## Electron–nucleus transcorrelation of a hydrogenic atom: limits and scaling

### The operator and its single parameter

One nonrelativistic electron moves about a fixed point nucleus of charge $Z$. In atomic units (bohr, hartree), $H=-\tfrac12\nabla^2-Z/r$ has the bound levels $E_n=-Z^2/(2n^2)$. Write $\psi=e^{\tau}\Phi$ with a real radial correlator $\tau(r)$. The product rule gives

$$H_{\rm TC}=e^{-\tau}He^{\tau}=H-\tau'\,\partial_r-\tfrac12\nabla^2\tau-\tfrac12\tau'^2 .$$

If $H\psi=E\psi$, then $\Phi=e^{-\tau}\psi$ is a right and $\chi=e^{\tau}\psi$ a left eigenfunction of $H_{\rm TC}$ with the same $E$. Norms refer to the measure $d^3r$, and $s$ functions are scaled to 1 at the nucleus.

Since $\nabla^2\tau=\tau''+2\tau'/r$, the slope $\tau'(0)=-Z$ cancels the Coulomb singularity. The damped correlator

$$\tau=-\frac{Zr}{1+br},\qquad b\ge0,$$

has this slope, with $\tau'=-Z/(1+br)^2$ and $\nabla^2\tau=-2Z/[r(1+br)^3]$. Hence

$$H_{\rm TC}=-\tfrac12\nabla^2+\frac{Z}{(1+br)^2}\,\partial_r+U(r),\tag{1}$$

$$U=-\frac Zr\left[1-\frac1{(1+br)^3}\right]-\frac{Z^2}{2(1+br)^4}.$$

Because $\tau$ is dimensionless, $Z$ and $b$ are both inverse lengths. With

$$x=Zr,\qquad \beta=b/Z,$$

the correlator is $-x/(1+\beta x)$, and $H_{\rm TC}/Z^2$ contains the single parameter $\beta$. At fixed $\beta$, lengths scale as $1/Z$ and energies as $Z^2$. Large $Z$ at fixed $b$ is the same limit as small $b$ at fixed $Z$.

For $b>0$, expansion in $br$ and in $1/(br)$ gives the two radial regimes:

$$U=-\tfrac12Z^2-3Zb+2Zb(Z+3b)\,r+O(r^2),\qquad br\ll1,$$

$$U=-\frac Zr+\frac{Z(2b-Z)}{2b^4r^4}+O(r^{-5}),\qquad br\gg1 .$$

The potential is finite at the nucleus and retains the Coulomb tail. The cancelled fraction of $-Z/r$ is $(1+br)^{-3}$, which equals one half at $r=(2^{1/3}-1)/b$.

### The undamped limit

At $b=0$, Eq. (1) has no Coulomb term:

$$H_{\rm TC}=-\tfrac12\nabla^2+Z\,\partial_r-\tfrac12Z^2 .$$

From $\psi_{1s}=e^{-Zr}$ and $\psi_{2s}=(1-Zr/2)e^{-Zr/2}$ follow

$$\Phi_{1s}=1,\qquad \Phi_{2s}=(1-Zr/2)\,e^{+Zr/2},$$

with eigenvalues $-Z^2/2$ and $-Z^2/8$. Neither function is square-integrable.

The radial factor of a state in level $n$ is a polynomial of degree $n-1$ times $e^{-Zr/n}$. Its right eigenfunction is therefore square-integrable when $\int^\infty r^{2n}e^{-2Zr/n-2\tau}\,dr$ converges, and $\tau/r\to0$ at infinity ensures this for every $n$. Boundedness of $\tau$ is sufficient but not necessary: the unbounded choice $\tau=-(Z/b)\ln(1+br)$ with $b>0$ gives the square-integrable $\Phi=(1+br)^{Z/b}\psi$.

A bounded $\tau$ has the further property that $e^{\tau}$ and $e^{-\tau}$ are bounded operators, so that $H_{\rm TC}$, on the transformed domain, has the whole spectrum of $H$. The damped form obeys $-1/\beta<\tau\le0$ and has this property for every $\beta>0$.

### Excited states: growth becomes a hump

For $\beta>0$ the exponential factor of $\Phi$ in level $n$ is $e^{g_n}$, with

$$g_n(x)=-\frac xn+\frac{x}{1+\beta x}.$$

Its derivative vanishes where $(1+\beta x)^2=n$. For $n\ge2$ the factor thus has a maximum of position $x_n$ and height $G_n$:

$$x_n=\frac{\sqrt n-1}{\beta},\qquad G_n=e^{\beta_n/\beta},\qquad \beta_n=\left(1-\frac1{\sqrt n}\right)^2 .\tag{2}$$

As $x\to\infty$, $g_n+x/n\to1/\beta$, and the decay rate of $\psi$ is restored.

The crossover lies at $\beta=\beta_n$. For $\beta\gg\beta_n$, $G_n=1+\beta_n/\beta+\dots$. For $\beta\ll\beta_n$ the hump is exponentially high, and as $\beta\to0$ it recedes to infinity, leaving the undamped growth at each fixed $r$. Since $\beta_n<1$, the choice $\beta\ge1$ keeps $G_n<e$ in all levels.

### Ground state: size and momentum tail

The right ground state is

$$\Phi_{1s}=\exp\left(-\frac{\beta x^2}{1+\beta x}\right)=\exp\left(-\frac{Zbr^2}{1+br}\right).$$

For $\beta\ll1$ it decays as the Gaussian $e^{-\beta x^2}$ at $x\sim\beta^{-1/2}$, where $\beta x$ is still small. Its size is then $(Zb)^{-1/2}$, the geometric mean of the orbital length $1/Z$ and the damping length $1/b$. For $\beta\gg1$ the ratio $\Phi_{1s}/\psi_{1s}$ lies between 1 and $e^{1/\beta}$, so the size is $1/Z$. The three lengths coincide at $\beta=1$.

For a radial function $f=\sum_jc_jr^j$ near the origin that is smooth for $r>0$ and decays exponentially with its derivatives, repeated integration by parts gives the large-$k$ series

$$\tilde f(k)=\frac{4\pi}{k}\int_0^\infty rf\sin kr\,dr\sim4\pi\left(-\frac{2!\,c_1}{k^4}+\frac{4!\,c_3}{k^6}-\frac{6!\,c_5}{k^8}+\dots\right).$$

The orbital $\psi_{1s}$ has $c_1=-Z$ and the tail $8\pi Z/k^4$. Expanding $\Phi_{1s}$ gives $c_1=0$, $c_3=Zb^2$ and $c_5=Zb^3(b-Z)$, so for $b>0$

$$\tilde\Phi_{1s}=\frac{96\pi Zb^2}{k^6}\left[1-\frac{30\,b(b-Z)}{k^2}+O(k^{-4})\right].\tag{3}$$

The squared norm beyond a plane-wave cutoff $K$, proportional to $\int_K^\infty k^2|\tilde f|^2dk$, falls as $K^{-9}$ for $\Phi_{1s}$ and as $K^{-5}$ for $\psi_{1s}$. The two leading tails have the ratio $12b^2/k^2$, and these asymptotes cross at $k_c=2\sqrt3\,b$. The left function $\chi_{1s}$ has $c_1=-2Z$, so it keeps a $k^{-4}$ tail of twice the original amplitude.

### Sensitivity of the ground-state eigenvalue

A bounded perturbation $W$ added to $H_{\rm TC}$ shifts the eigenvalue in first order by $\langle\chi|W|\Phi\rangle/\langle\chi|\Phi\rangle$. By the Cauchy–Schwarz inequality the magnitude of this shift is at most $\kappa\|W\|$, with the condition number

$$\kappa=\frac{\|\chi\|\,\|\Phi\|}{\langle\chi|\Phi\rangle}.$$

For the ground state, define $\langle f\rangle=4\int_0^\infty x^2e^{-2x}f\,dx$. Then $\kappa^2=\langle e^{2\tau}\rangle\langle e^{-2\tau}\rangle$. Symmetrising this product as an average over two independent radii gives

$$\kappa^2=\langle\langle\cosh2\Delta\rangle\rangle,\qquad \Delta=\frac{x-x'}{(1+\beta x)(1+\beta x')}.\tag{4}$$

Since $|\Delta|$ decreases with $\beta$, $\kappa$ exceeds 1 and decreases monotonically.

**Small $\beta$.** The substitution $x=y/\sqrt\beta$ gives

$$\langle e^{-2\tau}\rangle=\frac4{\beta^{3/2}}\int_0^\infty y^2e^{-2y^2}\left[1+2\sqrt\beta\,y^3+\dots\right]dy=\frac{\sqrt{2\pi}}{4\beta^{3/2}}+\frac1\beta+O(\beta^{-1/2}).$$

The other factor expands directly:

$$\langle e^{2\tau}\rangle=4\int_0^\infty x^2e^{-4x}\left[1+2\beta x^2+\dots\right]dx=\tfrac18+\tfrac3{16}\beta+O(\beta^2).$$

Their product is

$$\kappa^2=\left(\frac{\beta_\times}{\beta}\right)^{3/2}\left[1+\sqrt{\frac{8\beta}{\pi}}+O(\beta)\right],\qquad \beta_\times=\frac{\pi^{1/3}}8 .\tag{5}$$

**Large $\beta$.** Put $\epsilon=1/\beta$, so that $\tau=-\epsilon+\epsilon^2/(x+\epsilon)$. Because $|\Delta|<\epsilon$, Eq. (4) gives

$$\kappa^2-1=4\epsilon^4\left[\left\langle(x+\epsilon)^{-2}\right\rangle-\left\langle(x+\epsilon)^{-1}\right\rangle^2\right]\left[1+O(\epsilon^2)\right].$$

Divide $x^2$ by the powers of $x+\epsilon$ and use the exponential-integral expansion $\int_0^\infty e^{-2x}(x+\epsilon)^{-1}dx=L+O(\epsilon\ln\epsilon)$, where $L=\ln(\beta/2)-\gamma$ and $\gamma$ is Euler's constant. Up to terms of order $\epsilon^2\ln\epsilon$, the first average is $2+4\epsilon-8\epsilon L$ and the second, before squaring, is $1-2\epsilon$. Therefore

$$\kappa-1=\frac2{\beta^4}\left[1-\frac{8(L-1)}{\beta}+O\!\left(\frac{\ln\beta}{\beta^2}\right)\right].\tag{6}$$

The leading term of Eq. (5) meets the limit $\kappa=1$ at $\beta_\times$, which defines the crossover. At fixed $b$, $\kappa$ grows as $Z^{3/4}$ for $Z\gg b/\beta_\times$, while $\kappa-1$ scales as $Z^4$ for $Z\ll b$.

The plot below shows the ground-state $\kappa$, obtained by quadrature, against $\beta$, together with Eq. (5) with and without its first correction; the curves hold for every $Z$. The full result follows the power law $\beta^{-3/4}$ for $\beta\ll\beta_\times$ and has fallen to 1.62 at $\beta_\times$ = 0.183. Beyond the crossover it levels off toward 1, while both small-$\beta$ forms drop below this bound and cease to apply.

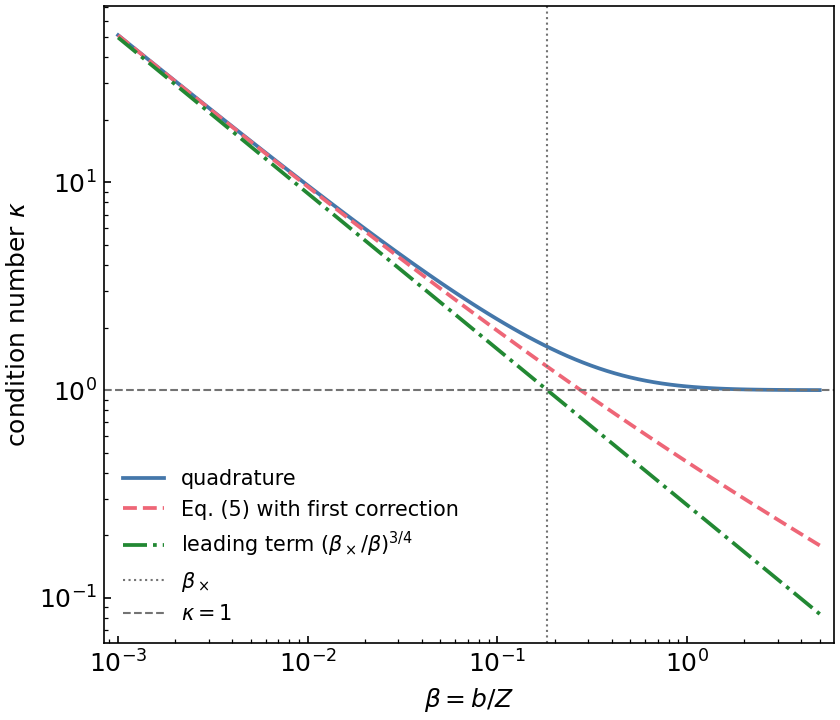

### Numbers for Li²⁺

With $Z$ = 3, the ground-state energy is −4.5 hartree (−122 eV) for every $b$, and the orbital length is 0.333 bohr. The three crossovers are:

- the $n=2$ hump, at $\beta_2$ = 0.0858, or $b$ = 0.257 bohr⁻¹;
- the condition number, at $\beta_\times$ = 0.183, or $b$ = 0.549 bohr⁻¹;
- the change from Gaussian to exponential shape, at $\beta=1$, or $b$ = 3 bohr⁻¹.

The table uses four assumed values of the model parameter $b$, with $\kappa$ obtained by quadrature.

| $b$ (bohr⁻¹) | $\beta$ | $U(0)$ (hartree) | $k_c$ (bohr⁻¹) | $G_2$ | $\kappa-1$ |
|---|---|---|---|---|---|
| 0.03 | 0.0100 | −4.77 | 0.104 | 5320 | 8.66 |
| 0.3 | 0.100 | −7.20 | 1.04 | 2.36 | 1.19 |
| 3 | 1 | −31.5 | 10.4 | 1.09 | 0.0417 |
| 300 | 100 | −2700 | 1040 | 1.0009 | 1.60 × 10⁻⁸ |

For the first row, Eq. (5) gives $\kappa-1$ = 8.53. For the last row, Eq. (6) gives 1.63 × 10⁻⁸.

By monotonicity, every $b$ above the crossover value $Z\beta_\times$ keeps $\kappa$ below its crossover value of 1.62 and, by Eq. (2), $G_2$ below 1.60. Raising $b$ further lowers both toward 1, while the amplitude of the momentum tail in Eq. (3) grows as $b^2$.